DNQ binding in competition with novolac self-association: limits and scaling

1. The model

A phenolic OH group of the novolac can be free, paired with a second OH group, or bound to a diazonaphthoquinone (DNQ) molecule. Each DNQ has one acceptor site, each OH takes at most one partner, and ideal mass action holds. Concentrations are number densities, so association constants are volumes.

H = total OH concentration
h = free OH concentration
A = total DNQ concentration
K₂ = [pairs]/h²
K₁ = [bound DNQ]/(h [free DNQ])
θ = bound fraction of the DNQ

A pair holds two OH groups. In the dilute limit A → 0 the OH bound to DNQ drops out of the balance:

H = h + 2K₂h²

The positive root, with s = √(1 + 8K₂H), is

h = (s − 1)/(4K₂) = 2H/(1 + s)

The ratio of bound to free DNQ is K₁h, hence

θ = K₁h/(1 + K₁h)

The setting is a novolac with half its OH groups acetylated. The model treats acetate groups as inert and keeps K₁, K₂ and the volume unchanged, so acetylation changes H from H₀ to H₀/2. The model resin has these assumed parameters: H₀ = 6 nm⁻³, K₁ = 2 nm³ and K₂ = 8 nm³.

2. Dimensional analysis

K₁, K₂ and H contain one dimension, volume. Three quantities therefore give two independent groups:

x = K₂H (pairing strength)
y = K₁H (binding strength without pairing)

The free fraction of OH depends on x alone, h/H = 2/(1 + √(1 + 8x)), and K₁h = y(h/H). Resins with equal x and equal y have equal θ.

3. Small and large K₁

K₁ does not enter h in the dilute limit. Expanding θ at fixed h gives

small K₁: θ ≈ K₁h − (K₁h)²
large K₁: θ ≈ 1 − 1/(K₁h) + 1/(K₁h)²

The leading lines θ = K₁h and θ = 1 meet at K₁ = 1/h, where θ = 1/2.

4. Small and large K₂

For small x, s ≈ 1 + 4x − 8x², so h/H ≈ 1 − 2x + 8x². To first order in x,

θ ≈ y/(1 + y) − 2xy/(1 + y)²

For large x, use the small quantity ε = 1/√(2K₂H). Then

h/H = 2ε/(ε + √(ε² + 4)) ≈ ε − ε²/2

Multiplication by K₁H gives

K₁h ≈ g − c, with g = K₁√(H/(2K₂)) and c = K₁/(4K₂)

If K₂H grows while g stays fixed, c = gε/2 is small and

θ ≈ g/(1 + g) − c/(1 + g)²

The leading term depends on the single group g. If instead K₂ grows at fixed K₁ and H, g itself tends to zero. The terms g² and c are then of the same order, 1/K₂, and both belong in the correction:

θ ≈ g − (g² + c)

The two leading forms of the free fraction, 1 and ε, meet at K₂ = 1/(2H). There h/H = 2/(1 + √5) = 0.618. A second crossover, θ = 1/2, follows from setting h = 1/K₁ in the OH balance:

K₂ = K₁(K₁H − 1)/2

It exists for K₁H > 1. For K₁H < 1, less than half of the DNQ is bound even without pairing.

5. Small and large H

At fixed K₁ and K₂,

small H: θ ≈ K₁H − (K₁² + 2K₁K₂)H²
large H: θ ≈ 1 − 1/g + (1 − c)/g²

In the first line, K₁² comes from saturation of the DNQ and 2K₁K₂ from pairing. In the second, g grows as √H, so the free DNQ fraction falls as 1/√H.

There are two crossover concentrations:

pairing: Hₚ = 1/(2K₂)
half binding: H_b = 1/K₁ + 2K₂/K₁²

With r = 2K₂/K₁ their ratio is H_b/Hₚ = r + r². Pairing sets in first, at the lower H, if r + r² > 1, that is, if r > 0.618. For r ≫ 1 a window opens at Hₚ ≪ H ≪ H_b, in which θ ≈ g and binding grows as √H.

The plot below shows θ against H in the dilute limit for K₁ = 2 nm³ and K₂ = 8 nm³, together with the forms without pairing, y/(1 + y), and for strong pairing, g/(1 + g). The two limiting curves cross at Hₚ. The full solution follows the first well below this concentration and the second well above it, and runs beneath both near the crossing.

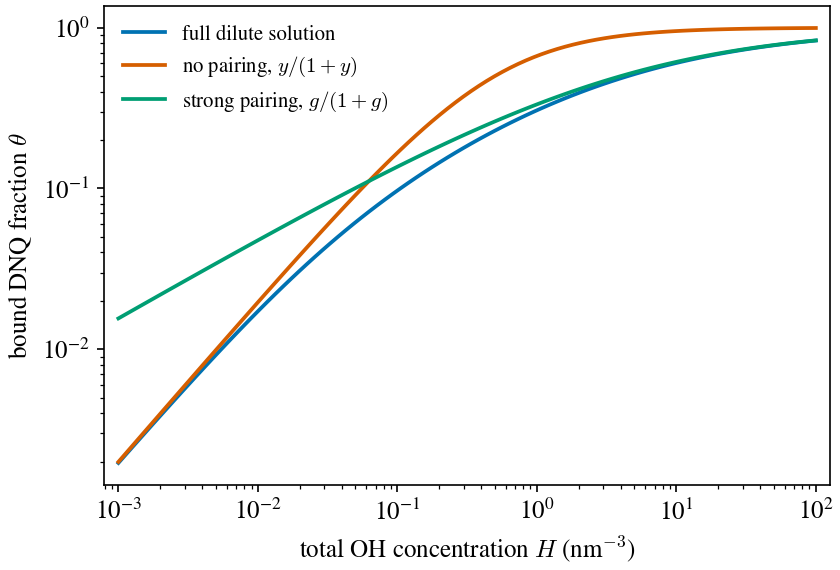

The local exponents join these regimes. Differentiating the OH balance gives

d ln h/d ln H = (1 + s)/(2s)
d ln θ/d ln H = (1 − θ)(1 + s)/(2s)

Since s > 1, the first exponent lies between 1/2 and 1. Halving H therefore multiplies h by a factor between 1/2 and 1/√2. The ratio θ/(1 − θ) = K₁h changes by the same factor, whatever the value of K₁.

6. Small and large DNQ concentration

At finite A the balance becomes H = h + 2K₂h² + θA. Linearising about the dilute solution, with 1 + 4K₂h = s and sh = 2H − h, gives the shifts

δh = −θA/s
δθ = −θ²(1 − θ)A/(2H − h)

The relative loss of free OH is θA/(2H − h). Because 2H − h is at least H, the dilute result holds for θA ≪ H.

For large A, DNQ is in excess and takes up nearly all the OH. Then h ≈ H/(K₁A), and the balance gives

θ ≈ (H/A)[1 − 1/(K₁A)]

The dilute value θ and the line H/A meet at A = H/θ.

7. Numbers for the half-acetylated model resin

Quantity | unmodified | half acetylated
H (nm⁻³) | 6 | 3
K₂H | 48 | 24
h (nm⁻³) | 0.582 | 0.403
h/H | 0.0970 | 0.134
K₁h | 1.16 | 0.806
θ | 0.538 | 0.446
d ln θ/d ln H | 0.243 | 0.297

Acetylation removes half the OH groups but multiplies the free OH concentration by 0.692, because pairs dissociate as H falls. To restore the original θ, K₁ would have to rise by the inverse factor, 1.44.

The crossovers locate both resins:

Hₚ = 0.0625 nm⁻³
H_b = 4.50 nm⁻³
K₁ for half binding, half acetylated: 2.48 nm³
K₂ for half binding, half acetylated: 5 nm³

Both resins lie above the pairing crossover. H_b lies between their OH concentrations, so acetylation takes the model from more than half to less than half of the DNQ bound.

The strong-pairing formula can be checked on the half-acetylated resin. Here g = 0.8660 and c = 0.06250. The leading term gives θ = 0.4641, the corrected form gives 0.4462, and the full dilute solution gives 0.4462. The correction is negative because the leading term overestimates the free OH.

For an assumed DNQ concentration A = 0.1 nm⁻³, the linear shift is δθ = −0.00197. Solving the complete balance gives θ = 0.4442. The dilute value and the line H/A meet at A = 6.72 nm⁻³.

8. Using the scaling

First compute K₂H and compare it with 1/2. Well below this value, y = K₁H controls binding; well above it, g = K₁√(H/(2K₂)) does. Then compare the controlling group with 1 to see whether the DNQ is mostly free or mostly bound. In the strong-pairing limit, halving H has the same effect on θ as doubling K₂ or dividing K₁ by √2.